# Choosing a flexure stiffness to measure a Hamaker constant

A germanium plate, 4 µm square and 1 µm thick, hangs on flexures above a fixed germanium face. As it is lowered slowly, dispersion attraction makes it snap in at a gap $d_*$. For rigid, smooth, parallel faces without retardation, $A=2\pi K d_*^4/S$, with $A$ the Hamaker constant, $K$ the total stiffness and $S$ the plate area. The lines are model estimates of what this formula omits. The fourth power turns a 1% gap shift into about 4% in $A$.

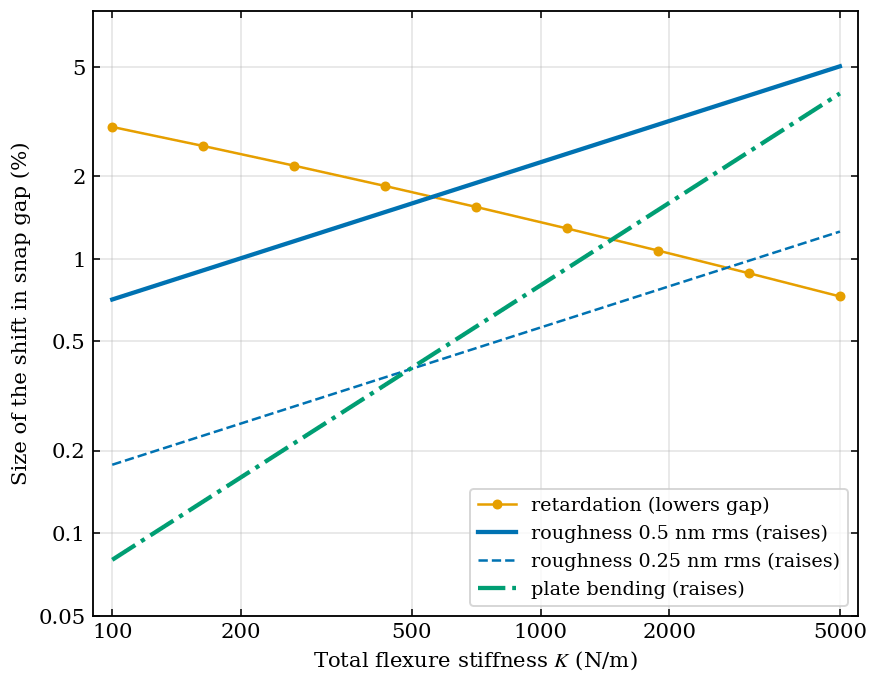

**Orange marker just left of 500 N/m.** Add solid blue and green here, then compare with orange. The upward and downward shifts nearly cancel, so this is the stiffness to choose for 0.5 nm rms faces. The orange–solid blue crossing lies farther right because it leaves bending out.

**Vertical line at 1000 N/m.** With 0.25 nm faces, use dashed blue: just under 0.6%, plus 0.8% from bending. The sum matches orange, so the better polish moves the balance point up to this stiffness.

**Orange line, same place.** The balance is only as good as the permittivity behind it. This line assumes a single oscillator at 4.3 eV; at 3.3 eV the shift here would be 0.8%, leaving the gap about 0.6% high and $A$ about 2% high. Thermal escape, not drawn, needs its own correction: for a barrier of $30k_BT$ at 300 K, it raises the gap by about 1.2% at this stiffness.

**The two blue lines, left edge to right edge.** Their spacing looks constant because the axis is logarithmic: halving the roughness always divides the shift by four. In percentage points, the spacing grows from about 0.5 at 100 N/m to nearly 4 at 5000 N/m. If you know only that the roughness lies between these two values, choose the soft end and calculate the retardation correction, which is the largest of the three there.

**Dashed blue and green, from their crossing to 2000 N/m.** Beyond the crossing, bending outweighs the roughness of the finer faces. Up to 1000 N/m it helps to offset retardation, so keep the plate as it is. By 2000 N/m the two upward shifts total 2.4%, against 1.1% downward, and a thicker plate pays. Thin-plate bending scales as the inverse cube of thickness: 25% more thickness roughly halves green, which lowers the gap here about as much as removing all the remaining roughness would.

**Right edge, solid blue and green.** Together they raise the gap by about 9%, and orange takes back only 0.7%. The formula would then return an $A$ nearly 40% too large. Keep this end for devices that need stiff flexures, and set their gap with the corrections included.